# The Hubbard model of a half-filled hydrogen chain: limits and scaling

**Problem.** Protons are fixed at $R_j=ja$ on the $z$ axis, with one electron per proton. (a) Project the Hamiltonian on one band and reduce it to Hubbard form. (b) Find the scaling form of its parameters. (c) Expand them for wide spacing and (d) for narrow spacing. (e) Expand the ground-state energy for weak and strong coupling. (f) Evaluate the results for $a$ from 2 to 4 bohr and locate the crossovers.

**Conventions.** Lengths are in bohr, $a_0=4\pi\varepsilon_0\hbar^2/m_ee^2$, and energies in hartree, $E_h=\hbar^2/m_ea_0^2$, which is 27.21 eV. The chain has $N$ sites and periodic boundary conditions, with $N\to\infty$. The electrons are nonrelativistic.

## (a) Projection on Wannier orbitals

Apart from the constant repulsion of the protons,

$$H=\sum_\sigma\int d^3r\,\psi_\sigma^\dagger h\,\psi_\sigma+\frac12\sum_{\sigma\sigma'}\iint d^3r\,d^3r'\,\frac{\psi_\sigma^\dagger(\mathbf r)\psi_{\sigma'}^\dagger(\mathbf r')\psi_{\sigma'}(\mathbf r')\psi_\sigma(\mathbf r)}{|\mathbf r-\mathbf r'|},$$

where $h=-\tfrac12\nabla^2-\sum_j|\mathbf r-R_j\hat{\mathbf z}|^{-1}$.

The first premise is that the electrons stay in one band, treated as isolated, with orthonormal Bloch functions $\chi_k$ and energies $\varepsilon(k)=\langle\chi_k|h|\chi_k\rangle$. Translation symmetry makes $h$ diagonal in $k$. The Wannier functions $w_j=N^{-1/2}\sum_ke^{-ikR_j}\chi_k$ are orthonormal, so the expansion $\psi_\sigma=\sum_jw_jc_{j\sigma}$ defines fermion operators $c_{j\sigma}$. Substitution gives

$$H=\sum_{ij\sigma}t_{ij}c_{i\sigma}^\dagger c_{j\sigma}+\frac12\sum_{ijlm}\sum_{\sigma\sigma'}U_{ijlm}\,c_{i\sigma}^\dagger c_{j\sigma'}^\dagger c_{m\sigma'}c_{l\sigma},$$

$$t_{ij}=\frac1N\sum_k\varepsilon(k)e^{ik(R_i-R_j)},\qquad U_{ijlm}=\iint d^3r\,d^3r'\,\frac{w_i^*(\mathbf r)w_j^*(\mathbf r')w_l(\mathbf r)w_m(\mathbf r')}{|\mathbf r-\mathbf r'|}.$$

The second premise is to keep $U\equiv U_{iiii}$ and discard the other interaction elements. The on-site term with $\sigma=\sigma'$ vanishes by the Pauli principle, $c_{i\sigma}^2=0$. Each of the two terms with opposite spins equals $n_{i\uparrow}n_{i\downarrow}$, where $n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma}$, and together they cancel the factor $\tfrac12$:

$$\boxed{H=\sum_{ij\sigma}t_{ij}c_{i\sigma}^\dagger c_{j\sigma}+U\sum_in_{i\uparrow}n_{i\downarrow}}\tag{1}$$

The diagonal element $t_{ii}$ multiplies the fixed electron number and is dropped. Write $t_n$ for the hopping between sites $n$ apart, $\lambda=U/|t_1|$ for the coupling, and $V=U_{0101}$ for the discarded repulsion between neighbours.

## (b) Dimensional analysis

The constants $\hbar$, $m_e$ and $e^2/4\pi\varepsilon_0$ form one length and one energy and no pure number. Every energy per site of the chain is therefore $E_h$ times a function of $a/a_0$.

As an assumed model, let the band be spanned by one Gaussian orbital per proton,

$$\phi_j=(\pi b^2)^{-3/4}\exp\left(-|\mathbf r-R_j\hat{\mathbf z}|^2/2b^2\right).$$

All parameter values below belong to this model. The width $b$ is a second length, and we define

$$x=a/b,\qquad s=e^{-x^2/4}.$$

An isolated atom has the energy $3/(4b^2)-2/(\sqrt\pi\,b)$. Its minimum lies at $b=3\sqrt\pi/4$, or 1.33 bohr, the width used in part (f).

**Orbital integrals.** For orbitals $n$ sites apart, completing the square gives $\phi_i\phi_j=s^{n^2}g$. Here $g$ is a normalized cloud proportional to $e^{-r^2/b^2}$, centred midway between the two sites. The overlap is thus $s^{n^2}$, and the kinetic element is $s^{n^2}(3/4-n^2x^2/8)/b^2$. A cloud produces the potential $\operatorname{erf}(d/b)/d$ at distance $d$, and two clouds repel with the energy

$$G(d)=\frac{\operatorname{erf}(d/\sqrt2\,b)}{d},\qquad G(0)=\frac{\sqrt{2/\pi}}{b}.$$

**Wannier functions.** With $\theta=ka$, the Bloch sum $N^{-1/2}\sum_je^{ikR_j}\phi_j$ has the squared norm $\Theta(\theta)=\sum_ns^{n^2}e^{in\theta}$. Normalizing it gives

$$w_j=\sum_m\gamma_m\phi_{j+m},\qquad\gamma_m=\frac1\pi\int_0^\pi\frac{\cos m\theta}{\sqrt{\Theta(\theta)}}\,d\theta.$$

**Hopping.** The cloud sits on a proton for even $n$ and at a bond centre for odd $n$. Its potential energy on a proton shifts the band rigidly and is dropped. At a bond centre the energy is higher by $\delta/b$, where

$$\delta(x)=\sum_{p=-\infty}^{\infty}(-1)^p\frac{\operatorname{erf}(px/2)}{px/2}=\frac4x\sum_{l=1,3,\dots}E_1\!\left(\frac{\pi^2l^2}{x^2}\right).\tag{2}$$

The $p=0$ term is $2/\sqrt\pi$, and $E_1(y)=\int_y^\infty e^{-v}dv/v$. The second form follows by Poisson summation, because $\operatorname{erf}(z/b)/z$ has the Fourier transform $E_1(q^2b^2/4)$. Dividing the Bloch sum of the elements of $h$ by $\Theta$ gives, up to a constant,

$$\varepsilon=\frac{x^2}{8b^2}\frac{\Theta''(\theta)}{\Theta(\theta)}+\frac{\delta}{2b}\left[1-\frac{\Theta(\theta+\pi)}{\Theta(\theta)}\right],\qquad t_n=\frac1\pi\int_0^\pi\varepsilon\cos n\theta\,d\theta.\tag{3}$$

**Repulsion.** The density $w_0^2$ is a row of clouds at the points $pa/2$, with weights $Q_p=\sum_m\gamma_m\gamma_{p-m}s^{(2m-p)^2}$. Their generating function is

$$\sum_pQ_pe^{ip\kappa}=\frac1\pi\int_0^\pi\frac{\Theta(\theta)\,d\theta}{\sqrt{\Theta(\theta+\kappa)\,\Theta(\theta-\kappa)}}.$$

Summing over pairs of clouds gives $U$ for $n=0$ and $V$ for $n=1$:

$$U_{0n0n}=\sum_{pp'}Q_pQ_{p'}\,G\!\left(na+\tfrac12(p-p')a\right).\tag{4}$$

**Scaling form.** Equations (3) and (4) have the structure

$$\boxed{t_1=\frac{\tau_K(x)}{b^2}+\frac{\tau_V(x)}{b},\qquad U=\frac{u(x)}{b}}$$

where $\tau_K$ and $\tau_V$ come from the kinetic and potential terms of (3). Suppose $\tau_K<0<\tau_V$, and set $b_\times=|\tau_K|/\tau_V$. At fixed $x$,

$$\lambda=\frac{ub}{|\tau_K|\,|1-b/b_\times|}.$$

For $b\ll b_\times$ the hopping is kinetic, and $\lambda\simeq(ub/|\tau_K|)(1+b/b_\times)$ grows in proportion to the size of the system. For $b\gg b_\times$ both energies scale as $1/b$, and $\lambda\simeq(u/\tau_V)(1+b_\times/b)$ saturates. The two regimes are separated by $b=b_\times$, where $t_1$ vanishes.

## (c) Wide spacing, $x\gg1$

Hold $b$ fixed and expand in $s$, omitting powers of $x$ in the remainders. Since $\Theta=1+2s\cos\theta+O(s^4)$, equation (3) becomes

$$\varepsilon=-A\,\frac{2s\cos\theta}{1+2s\cos\theta}+O(s^4),\qquad A=\frac{x^2}{8b^2}-\frac\delta b.$$

Expanding the fraction as a geometric series and collecting $\cos\theta$ and $\cos2\theta$ gives

$$t_1=-As\left(1+3s^2\right)+O(s^5),\qquad t_2=As^2+O(s^4).\tag{5}$$

The ratio $t_2/t_1$ therefore vanishes as $-s$. Replacing the error functions with $p\ne0$ in (2) by their limits leaves an alternating harmonic series, so $\delta=2/\sqrt\pi-(4\ln2)/x+O(s)$.

Expanding $\Theta^{-1/2}$ gives $\gamma_0\simeq1+\tfrac34s^2$ and $\gamma_{\pm1}\simeq-\tfrac12s$. To order $s^2$ the weights are

$$Q_0=1+\tfrac32s^2,\qquad Q_{\pm1}=-s^2,\qquad Q_{\pm2}=\tfrac14s^2,$$

and they sum to one. Equation (4) then yields

$$U=G(0)+s^2\left[3G(0)-4G(a/2)+G(a)\right]+O(s^4),\qquad V=G(a)+O(s^2).\tag{6}$$

The bracket tends to $3G(0)$, so $U$ approaches its atomic value from above. The leading behaviour is

$$\lambda\simeq8\sqrt{\frac2\pi}\,\frac{b}{x^2}\,e^{x^2/4},\qquad\frac VU\simeq\frac{\sqrt{\pi/2}}{x},$$

and the leading relative correction to $\lambda$ is $8b\delta/x^2$.

The ratio $V/U$ measures the effect of the second premise. With $n_i=n_{i\uparrow}+n_{i\downarrow}$, the discarded density terms equal $\tfrac12\sum_{i\ne j}U_{ijij}(n_i-1)(n_j-1)$ up to a constant at fixed electron number. If they are kept, a doubly occupied site next to an empty one costs $U-V$ instead of $U$. This relative correction decays as $1/x$, whereas $t_2/t_1$ decays as a Gaussian.

## (d) Narrow spacing, $x\ll1$

Keep the one-band premise and hold $b$ fixed. Poisson summation gives

$$\Theta(\theta)=\frac{2\sqrt\pi}{x}\sum_le^{-(\theta+2\pi l)^2/x^2}.$$

**Hopping.** Up to a constant, the kinetic term of (3) is the mean of $(\theta+2\pi l)^2/2a^2$ with these Gaussian weights. For $0\le\theta\le\pi$ the terms $l=0$ and $l=-1$ dominate. With $\eta=\pi-\theta$, the second has the weight $e^{-4\pi\eta/x^2}$ relative to the first.

In the potential term, $E_1(y)\simeq e^{-y}/y$ gives $\delta\simeq(4x/\pi^2)e^{-\pi^2/x^2}$. This exponential cancels against the one in $\Theta(\theta+\pi)/\Theta(\theta)\simeq\tfrac12e^{\pi^2/x^2}\operatorname{sech}(2\pi\eta/x^2)$. Hence

$$\varepsilon\simeq\text{const}+\frac{\theta^2}{2a^2}+\frac{2\pi\eta/a^2}{1+e^{4\pi\eta/x^2}}-\frac{x^2}{\pi^2a}\operatorname{sech}\frac{2\pi\eta}{x^2}.$$

This is the free-electron parabola with two corrections confined to a layer $\eta\sim x^2$ at the zone boundary. For $n\ll1/x^2$, $\cos n\theta\simeq(-1)^n$ in that layer. At fixed $n$ in this range, using $\int_0^\infty v\,dv/(1+e^v)=\pi^2/12$ and $\int_0^\infty\operatorname{sech}v\,dv=\pi/2$,

$$t_n=\frac{(-1)^n}{a^2}\left[\frac1{n^2}+\frac{x^4}{96}-\frac{bx^5}{4\pi^3}+O(x^7)\right].\tag{7}$$

For $n\ll1/x^2$ the hopping decays as $1/n^2$, and $t_2/t_1\to-\tfrac14$.

**Repulsion.** The Wannier function is a transverse Gaussian times a function of $z$ whose Fourier amplitude is proportional to $e^{-q^2b^2/2}/\sqrt{\Theta(qa)}$. As $x\to0$ this amplitude becomes constant for $|q|<\pi/a$ and zero outside. The form factor of the density is its autocorrelation, $\rho(q)=1-|q|a/2\pi$ for $|q|<2\pi/a$.

The Fourier transform of $G$ is $E_1(y)$ with $y=q^2b^2/2$. Dividing out the squared longitudinal form factor $e^{-y}$ of a cloud leaves the interaction kernel of the transverse Gaussian, so

$$U\simeq\frac1\pi\int_0^{2\pi/a}\rho(q)^2\,e^yE_1(y)\,dq.$$

For $a\to0$ the integral gives $\sqrt{\pi/2}/b$. In the range $1/b\ll q\ll1/a$ the kernel is $2/(qb)^2$ and $\rho^2-1\simeq-qa/\pi$, which produces a logarithm:

$$U=\frac1b\left[\sqrt{\frac\pi2}-\frac{2x}{\pi^2}\ln\frac1x+O(x)\right].\tag{8}$$

The narrow and wide limits of $U$ differ by the factor $\pi/2$, while $|t_1|$ runs from infinity to zero. The coupling vanishes as $\lambda\simeq\sqrt{\pi/2}\,a^2/b$. The integral for $V$ has an extra factor $\cos qa$ and the same limit as that for $U$, so $V/U\to1$.

**Overlap crossover.** Once its alternating harmonic part is summed, the first form of (2) leaves a series of complementary error functions that converges through $e^{-x^2/4}$. The second form converges through $e^{-\pi^2/x^2}$. We define the boundary between wide and narrow spacing by the equality of these two exponentials, which gives $x_c=\sqrt{2\pi}$.

## (e) Weak and strong coupling

The third premise is to keep the nearest-neighbour hopping in (1) and discard the rest. With $t=|t_1|$, the ground-state energy per site is $t$ times a function of $\lambda$. For the infinite half-filled chain with $U>0$, the Lieb–Wu solution gives

$$\frac{\mathcal E}{t}=-4\int_0^\infty\frac{J_0(\omega)J_1(\omega)}{\omega\left(1+e^{\lambda\omega/2}\right)}\,d\omega,\tag{9}$$

where $J_0$ and $J_1$ are Bessel functions.

**Weak coupling.** At $U=0$ both spins fill the band $-2t\cos\theta$ for $|\theta|<\pi/2$, with the energy $-4t/\pi$ per site. In this state the spins are independent and $\langle n_{i\uparrow}n_{i\downarrow}\rangle=\tfrac14$. First-order perturbation theory gives

$$\frac{\mathcal E}{t}\simeq-\frac4\pi+\frac\lambda4.\tag{10}$$

**Strong coupling.** The denominator of (9) confines the integral to $\omega\lesssim1/\lambda$, where $J_0J_1=\omega/2-3\omega^3/16+\dots$. The required integrals are $\int_0^\infty dv/(1+e^v)=\ln2$ and $\int_0^\infty v^2dv/(1+e^v)=\tfrac32\zeta(3)$, with $\zeta$ the Riemann zeta function. They give

$$\frac{\mathcal E}{t}=-\frac{4\ln2}{\lambda}+\frac{9\zeta(3)}{\lambda^3}+O(\lambda^{-5}).\tag{11}$$

The energy scale thus changes from $t$ to $t^2/U$. By the Hellmann–Feynman theorem the double occupancy is $\partial\mathcal E/\partial U$, which goes from $\tfrac14$ at weak coupling to $4\ln2/\lambda^2$ at strong coupling.

**Coupling crossover.** The relative corrections in (10) and (11) are $\pi\lambda/16$ and $9\zeta(3)/(4\lambda^2\ln2)$. They are equal at

$$\lambda_*=\left[\frac{36\,\zeta(3)}{\pi\ln2}\right]^{1/3},$$

which is 2.71. A second marker is $\lambda=4$, where $U$ equals the bandwidth $4t$.

## (f) Numbers for the model chain

The table follows from (3), (4) and (9), without expansion in $x$ or $\lambda$. The parameters rest on fixed protons and one band of Gaussians of width 1.33 bohr. The last column rests in addition on the on-site and nearest-neighbour truncations.

| $a$ (bohr) | $x$ | $t_1$ (eV) | $t_2/t_1$ | $U$ (eV) | $V/U$ | $\lambda$ | $\mathcal E/t$ |
|---|---|---|---|---|---|---|---|
| 2 | 1.50 | −6.72 | −0.246 | 17.6 | 0.642 | 2.61 | −0.745 |
| 2.5 | 1.88 | −4.18 | −0.236 | 17.1 | 0.578 | 4.08 | −0.566 |
| 3 | 2.26 | −2.78 | −0.205 | 16.8 | 0.517 | 6.03 | −0.418 |
| 3.5 | 2.63 | −1.91 | −0.154 | 16.5 | 0.461 | 8.66 | −0.305 |
| 4 | 3.01 | −1.32 | −0.0988 | 16.4 | 0.411 | 12.5 | −0.217 |

**Width.** The signs $\tau_K<0<\tau_V$ hold in all five rows. The ratio $b/b_\times$ is 0.0566 in the first row and 0.295 in the last, and it is below one in every row. The kinetic term thus dominates the hopping.

**Overlap.** The crossover $x_c$ lies at 3.33 bohr, inside the range. At 2 bohr the narrow-spacing formula (7) gives a hopping $t_1$ of −6.60 eV. At 4 bohr the wide-spacing formulas (5) and (6) give −1.32 eV for $t_1$ and 16.4 eV for $U$. Every tabulated $U$ lies between the atomic limit of (6), 16.3 eV, and the narrow limit of (8), 25.7 eV.

The hopping $t_1$ from (3) is plotted against the spacing at fixed $b$ = 1.33 bohr, together with its expansions (5) and (7). The narrow-spacing formula follows the full result only near the left edge and has lost most of its magnitude by the crossover at 3.33 bohr. The wide-spacing formula is already accurate there, but underestimates $|t_1|$ at the smallest spacings.

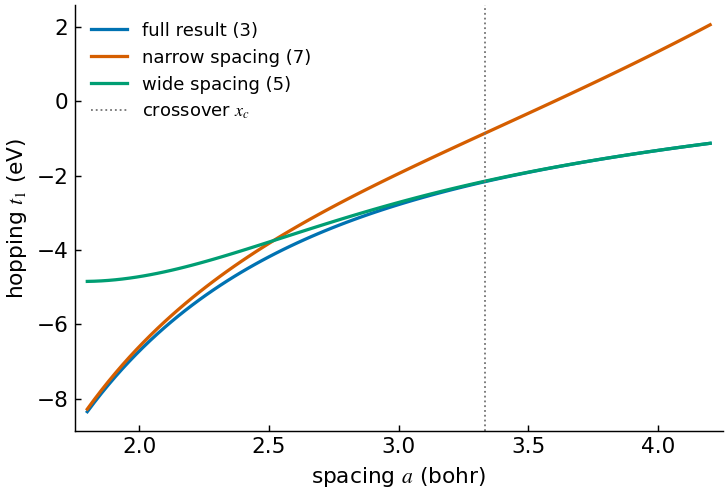

**Coupling.** From the first row to the last, $t$ falls by a factor of 5.10 and $U$ by a factor of 1.07, so the hopping drives the growth of $\lambda$. A parabola through $\ln\lambda$ at the first three spacings places $\lambda_*$ at 2.0 bohr and $\lambda=4$ at 2.5 bohr. For $\mathcal E/t$, the weak-coupling formula (10) gives −0.620 in the first row, against −0.745 from (9). The strong-coupling formula (11) gives −0.217 in the last row, against −0.217.

**Discarded repulsion.** In every row $V$ exceeds the hopping $t$ that equation (1) retains. Keeping the density terms lowers the cost of a neighbouring doubly occupied and empty pair from $U$ to $U-V$, which is 6.30 eV at 2 bohr and 9.67 eV at 4 bohr.